Ramsey decay under 1/f noise with a measurement-time cutoff

1. Premises and conventions

(P1) Pure dephasing. In the frame rotating with the drive, the qubit Hamiltonian is

H(t) = (ħ/2)[Δ + ξ(t)]σz,

with σz|0⟩ = |0⟩ and σz|1⟩ = −|1⟩. Δ is a fixed detuning and ξ(t) is a classical fluctuation of the angular frequency.

(P2) ξ is a stationary Gaussian process with zero mean. Angle brackets denote the ensemble average. The correlation function K and the two-sided spectrum S are related by

K(τ) = ⟨ξ(τ)ξ(0)⟩ = ∫ (dω/2π) S(ω) e^(−iωτ),

with ω running from −∞ to ∞.

(P3) The spectrum is S(ω) = A/|ω| for ω₁ < |ω| < ω₂ and zero elsewhere. A has the unit s⁻². The upper cutoff keeps K(0) finite; the limit ω₂ → ∞ is taken in section 4.

(P4) The two π/2 pulses are instantaneous and ideal, and so are preparation and readout. The free evolution between the pulses lasts a time t.

Euler's constant is γ = 0.5772. Sections 2 to 6 treat ω₁ as given. Section 7 ties it to the averaging time T.

2. From the Ramsey signal to the phase variance

The first pulse prepares |+⟩ = (|0⟩ + |1⟩)/√2. H commutes with itself at different times, so after the time t the state is

|ψ⟩ = (e^(−iθ/2)|0⟩ + e^(iθ/2)|1⟩)/√2,

θ = Δ·t + φ,  φ = ∫₀^t ξ(t′) dt′.

The second pulse maps |+⟩ onto the state that is counted at readout. One shot gives that outcome with probability |⟨+|ψ⟩|² = (1 + cos θ)/2. Averaging over the noise,

P(t) = ½{1 + Re[e^(−iΔ·t) W(t)]},  W(t) = ⟨e^(−iφ)⟩.  (1)

W is the free-induction coherence, and |W| is the fringe contrast.

The phase φ is linear in ξ, so by (P2) it is Gaussian with zero mean. Write v = ⟨φ²⟩ and complete the square: −φ²/(2v) − iφ = −(φ + iv)²/(2v) − v/2. The shifted Gaussian integrates to the same normalisation, leaving

W = e^(−χ),  χ = ⟨φ²⟩/2.  (2)

3. Filter function

Insert the spectral form of K into ⟨φ²⟩ = ∫₀^t dt′ ∫₀^t dt″ K(t′ − t″). The two time integrals factor into a squared modulus:

|∫₀^t e^(−iωt′) dt′|² = t² F(ωt),

F(u) = sin²(u/2)/(u/2)² = 2(1 − cos u)/u².  (3)

Therefore

χ = (t²/2) ∫ (dω/2π) S(ω) F(ωt).  (4)

F is even, with F(0) = 1. From |sin(u/2)| ≤ min(1, |u|/2) and cos u ≤ 1 − u²/2 + u⁴/24 follow two bounds that are used below:

0 ≤ F(u) ≤ min(1, 4/u²),  0 ≤ 1 − F(u) ≤ min(1, u²/12).  (5)

4. The 1/f integral

Put (P3) into (4). Negative and positive frequencies contribute equally, which gives a factor 2. With u = ωt,

χ = (At²/2π) ∫ F(u) du/u,  u from ω₁t to ω₂t.

By (5), the part of the integral beyond ω₂t would add at most ∫ 4 du/u³ = 2/(ω₂t)². It vanishes as ω₂ → ∞, and we take that limit. At the lower end the integrand tends to 1/u, so ω₁ has to be kept. With x = ω₁t,

χ = (At²/2π) G(x),  G(x) = 2∫ₓ^∞ (1 − cos u) du/u³.  (6)

Integrate by parts, using 2/u³ = −d(u⁻²)/du:

G(x) = (1 − cos x)/x² + ∫ₓ^∞ sin u du/u².

Integrate by parts again, using 1/u² = −d(u⁻¹)/du:

∫ₓ^∞ sin u du/u² = (sin x)/x + ∫ₓ^∞ cos u du/u.

The boundary terms at infinity vanish in both steps. The last integral is −Ci(x), by the definition of the cosine integral. Hence, for any x > 0,

G(x) = (1 − cos x)/x² + (sin x)/x − Ci(x).  (7)

5. The limit ω₁t ≪ 1

As x → 0 the first term of (7) tends to 1/2 and the second to 1. The cosine integral has the known representation

Ci(x) = γ + ln x − ∫₀^x (1 − cos u) du/u,

whose last term vanishes as x → 0. So

G(x) = ln(1/x) + 3/2 − γ + R(x),  R(x) → 0 as x → 0.  (8)

To bound R, differentiate (8). Equation (6) gives G′ = −F(x)/x, so R′ = [1 − F(x)]/x. By (5) this lies between 0 and x/12. Integrating from 0,

0 ≤ R(x) ≤ x²/24.  (9)

Dropping R in (8) and using (2) and (6) gives the result:

W(t) = exp{−(At²/2π)[ln(1/(ω₁t)) + 3/2 − γ]}.  (10)

It holds under (P1) to (P4) with ω₂ → ∞ and ω₁t ≪ 1. The term omitted from the square bracket is at most (ω₁t)²/24.

6. Check in the time domain

For ω₂ → ∞ and τ > 0, (P2) and (P3) give

K(τ) = (A/π) ∫ cos(ωτ) dω/ω = −(A/π) Ci(ω₁τ),

where ω runs from ω₁ to ∞. For ω₁τ ≪ 1 this becomes (A/π)[ln(1/(ω₁τ)) − γ]. Since K is even, the double time integral reduces to

χ = ∫₀^t (t − τ) K(τ) dτ.

Set τ = tz. The integrals needed are ∫₀¹ (1 − z) dz = 1/2 and ∫₀¹ (1 − z) ln z dz = −3/4. Then

χ = (At²/π){½[ln(1/(ω₁t)) − γ] + 3/4},

which is the exponent of (10). The constant −γ thus comes from the correlation function, and 3/2 from averaging its logarithm over the evolution interval.

7. The cutoff set by the averaging time

Let shots with the same t start at times s spread densely and uniformly over a record of length T > t. Let φₛ be the noise phase of the shot starting at s, and let m = (1/T)∫₀^T φₛ ds be its mean over the record.

The record average of e^(−iφₛ) equals e^(−im) times the record average of e^(−i(φₛ − m)). The first factor shifts the fringe and leaves its contrast unchanged. The contrast is therefore set by the spread of φₛ about m. By stationarity the expected square of this spread is

V = ⟨(1/T)∫₀^T (φₛ − m)² ds⟩ = ⟨φ²⟩ − ⟨m²⟩.

The mean m is φₛ passed through a normalised window of length T. By (3), this window multiplies the spectrum by F(ωT). Hence

V = (At²/π) ∫ F(ωt)[1 − F(ωT)] dω/ω.

By (5), the factor 1 − F(ωT) is at most (ωT)²/12. The integral therefore converges even if the 1/f law extends down to zero frequency, and we now let it do so. With u = ωT and r = t/T,

V = (At²/π) J(r),  J(r) = ∫₀^∞ F(ru)[1 − F(u)] du/u.  (11)

Split the numerator of the integrand:

F(ru)[1 − F(u)] = [F(ru) − F(u)] + F(u)[1 − F(ru)].

F is continuous, with F(0) = 1 and F(∞) = 0, so Frullani's theorem gives ln(1/r) for the integral of the first bracket. Call the integral of the second part D(r). Its integrand is non-negative, and (5) bounds it on three intervals:

• 0 < u < 2: integrand at most r²u/12, contribution at most r²/6.
• 2 < u < 2/r: integrand at most r²/(3u), contribution at most (r²/3) ln(1/r).
• u > 2/r: integrand at most 4/u³, contribution at most r²/2.

Adding the three,

J(r) = ln(1/r) + D(r),  0 ≤ D(r) ≤ (r²/3)[2 + ln(1/r)].  (12)

One further premise connects this to the sharp cutoff.

(P5) A record of length T ≫ t is represented by the Gaussian ensemble of (P2) and (P3), with ω₁ chosen so that its phase variance ⟨φ²⟩ equals V.

By (2), (6) and (11), this means G(ω₁t) = J(t/T). The remainders R and D vanish as t/T → 0, and the condition becomes

ln(1/(ω₁t)) + 3/2 − γ = ln(T/t).

The time t cancels, so one cutoff serves the whole decay curve:

ω₁ = e^(3/2 − γ)/T = 2.516/T.  (13)

With this cutoff, (10) reads

W(t) = exp[−(At²/2π) ln(T/t)],  t ≪ T.  (14)

8. Dephasing time and shape of the decay

Define T₂* by χ(T₂*) = 1, and put y = 2 ln(T/T₂*), so that T₂*² = T²e^(−y). Equation (14) gives y e^(−y) = 4π/(AT²), or

y − ln y = ln(AT²/4π),  T₂* = √[4π/(Ay)].  (15)

The function y − ln y has its minimum, 1, at y = 1. There are thus two roots when AT² > 4πe. The condition T₂* ≪ T selects the root with y > 1.

The logarithmic slope of the exponent in (14) is

n = d ln χ/d ln t = 2 − 1/ln(T/t).  (16)

At t = T₂* it equals 2 − 2/y. Near T₂* the decay therefore follows exp[−(t/T₂*)ⁿ] with n below the Gaussian value 2.

For the dependence on averaging time, hold A fixed and differentiate 2 ln T₂* + ln ln(T/T₂*) = constant:

2 d ln T₂* + (2/y)(d ln T − d ln T₂*) = 0,

d ln T₂*/d ln T = −1/(y − 1).  (17)

A longer record admits slower fluctuations and shortens T₂*.

9. Illustration: a Ge hole spin qubit averaged for 1 s

Model the qubit as a two-level system with splitting gμB·B, where μB is the Bohr magneton. Represent charge noise by an equivalent gate-voltage fluctuation δU that shifts g linearly. Then

ξ = κ δU,  κ = (μB·B/ħ) dg/dU.

All three parameters below are assumed, and the results belong to this model:

• field B = 0.5 T;
• sensitivity dg/dU = 0.5 V⁻¹;
• Gaussian voltage noise with one-sided spectrum a²/f per unit of ordinary frequency f, where a = 10 μV.

First convert to the convention of (P2). The variance of ξ in a band is ∫ 2S(2πf) df over positive f, so its one-sided spectrum is 2S(2πf) = A/(πf). Equating this to κ²a²/f gives

A = πκ²a².

The assumed values give κ/2π = 3.50 GHz/V and A = 1.52 × 10¹¹ s⁻². For T = 1 s, equation (13) gives ω₁ = 2.52 s⁻¹. Equation (10) then yields:

t = 0.5 μs:  χ = 0.0877,  W = 0.916
t = 1 μs:  χ = 0.334,  W = 0.716
t = 2 μs:  χ = 1.27,  W = 0.281
t = 3 μs:  χ = 2.77,  W = 0.0629

The root of (15) is y = 26.5, so

T₂* = 1.77 μs.

At this time ω₁t = 4.45 × 10⁻⁶, and the square bracket of (10) equals 13.2. The remainders obey R ≤ 8.2 × 10⁻¹³ by (9) and D ≤ 1.6 × 10⁻¹¹ by (12), both negligible against the bracket.

The local decay exponent (16) is n = 1.92, and the slope (17) is −0.0392. Solving (15) for the same noise with a record of 100 s gives T₂* = 1.52 μs, which is 14 % shorter than for the record of 1 s.

The contrast falls through 1/e earlier for the longer record, as the plot of W(t) from (10) shows for T = 1 s and T = 100 s at the same A = 1.52 × 10¹¹ s⁻². The Gaussian exp[−(t/T₂*)²] with T₂* = 1.77 μs lies slightly above the curve for 1 s before T₂* and slightly below it afterwards. The difference is small because the local exponent, n = 1.92 at T₂*, is close to 2.

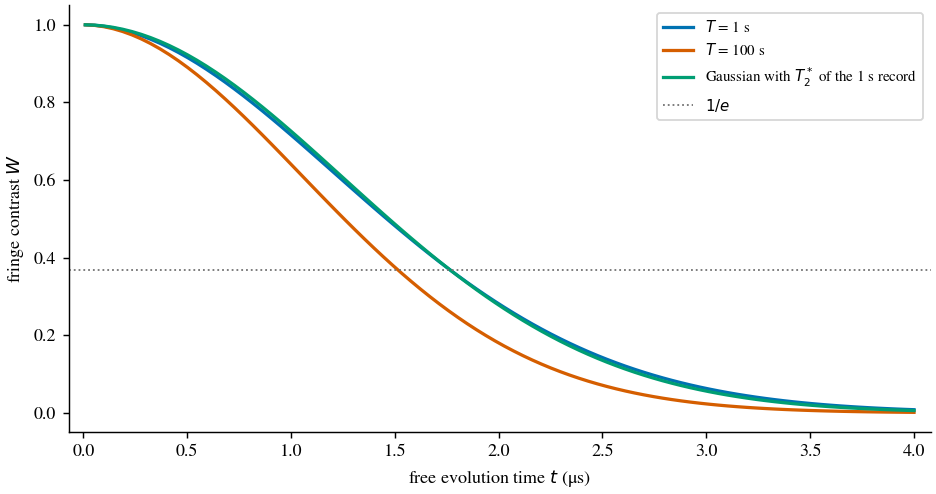

